# The weak-coupling assumption in the Dirac–Coulomb quantum defect

Take one electron of mass $m$ bound to a fixed point nucleus of charge number $Z$, without radiative corrections. Set $\hbar=c=1$ and $a=Z\alpha<1$, where $\alpha$ is the fine-structure constant. Let $l\ge1$ and $n\ge l+1$. The level $j=l-\tfrac12$ has $\kappa=l$, and $j=l+\tfrac12$ has $\kappa=-(l+1)$. With $k=|\kappa|$ and $\gamma=\sqrt{k^2-a^2}$, the Dirac energies are

$$E=\frac{m\nu}{N},\qquad N=\sqrt{\nu^2+a^2},\qquad \nu=n-\delta,\qquad \delta=k-\gamma .$$

Define the apparent quantum defect $\mu$ by

$$E-m=-\frac{ma^2}{2(n-\mu)^2}.$$

The assumption examined here is weak coupling: $a$ is small enough to truncate $\mu$ at order $a^2$.

## Where it enters

**Predict:** does the limit of $\mu$ at large $n$ need this assumption?

Since $1-\nu/N=a^2/[N(N+\nu)]$, the definition gives

$$\mu=n-\nu\sqrt{\frac{1+x+\sqrt{1+x}}{2}},\qquad x=\frac{a^2}{\nu^2}.\tag{1}$$

The outer radicand is $1+3x/4-x^2/16+O(x^3)$, so

$$\mu=\delta-\frac{3a^2}{8\nu}+\frac{13a^4}{128\nu^3}+O\!\left(\frac{a^6}{\nu^5}\right).\tag{2}$$

Thus $\mu\to k-\gamma$ without weak coupling. The assumption enters when we keep just the first term of

$$\delta=\frac{a^2}{2k}+\frac{a^4}{8k^3}+O(a^6),\tag{3}$$

replace $\nu$ by $n$ in (2), and discard its $a^4$ term. Then $\mu\approx a^2/(2k)-3a^2/(8n)$. The fine-structure difference $\Delta_n=\mu_{k=l}-\mu_{k=l+1}$ becomes

$$\Delta^{(0)}=\frac{a^2}{2l(l+1)},$$

independent of $n$.

## The first correction

**Predict:** equations (2) and (3) display two terms in $a^4$. Where is a third hidden?

It lies in $1/\nu=1/n+a^2/(2kn^2)+O(a^4)$. Collecting all three,

$$\mu=a^2\left(\frac1{2k}-\frac3{8n}\right)+a^4\left(\frac1{8k^3}-\frac3{16kn^2}+\frac{13}{128n^3}\right)+O(a^6).$$

**Predict:** which of them survive in $\Delta_n$, and with what net sign?

The last is independent of $k$ and cancels. Subtracting the other two at $k=l$ and $k=l+1$ gives

$$\Delta_n=\Delta^{(0)}\left[1+a^2C_n+O(a^4)\right],\qquad C_n=\frac{3l^2+3l+1}{4l^2(l+1)^2}-\frac{3}{8n^2}.\tag{4}$$

The first term of $C_n$ exceeds $3/[4(l+1)^2]$, while the second is at most $3/[8(l+1)^2]$ in magnitude. The correction is therefore positive and grows along the series toward a finite limit.

## Its size in the $nf$ series of Bi$^{82+}$

Here $Z=83$ and $l=3$, so $a=0.606$ and $\Delta^{(0)}=0.01529$. The limiting defects $k-\gamma$ are 0.06178 for $nf_{5/2}$ and 0.04612 for $nf_{7/2}$.

**Predict:** with $a^2=0.367$, is the relative correction comparable to $a^2$?

Equation (4) gives $C_n=37/576-3/(8n^2)$, which stays below $1/15$. The coefficient is small because the expansions run in $a^2/k^2$ and $a^2/\nu^2$, with $k\ge3$ and $n\ge4$. The table compares the first correction with the unexpanded result (1).

| $n$ | First correction $a^2C_n$ (%) | $\Delta_n$ from (1) | $\Delta_n/\Delta^{(0)}-1$ from (1) (%) |
|---|---|---|---|
| 4 | 1.50 | 0.01552 | 1.53 |
| 6 | 1.97 | 0.01560 | 2.03 |
| 10 | 2.22 | 0.01563 | 2.28 |
| $\infty$ | 2.36 | 0.01566 | 2.42 |

The first correction raises the defect difference by 1.50% at $4f$ and by 2.36% at the series limit. In each row, all higher orders together add less than 3% of that correction.

How far does the first correction carry as the coupling grows? The plot follows $\Delta_n/\Delta^{(0)}-1$ from (1) and its approximation $a^2C_n$ against $Z$ at fixed $l=3$, for $n=4$ and for the series limit. The approximation grows as $Z^2$ and falls visibly short only at large $Z$; even as $a\to1$, the unexpanded result at the series limit is just 6.9%, against 6.4% from the first correction.

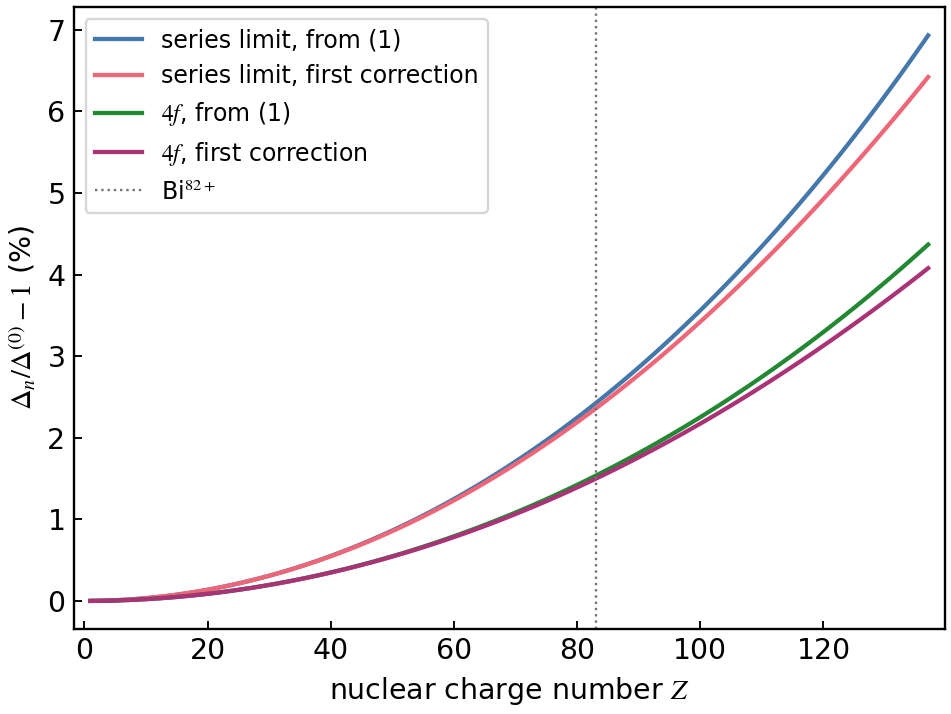

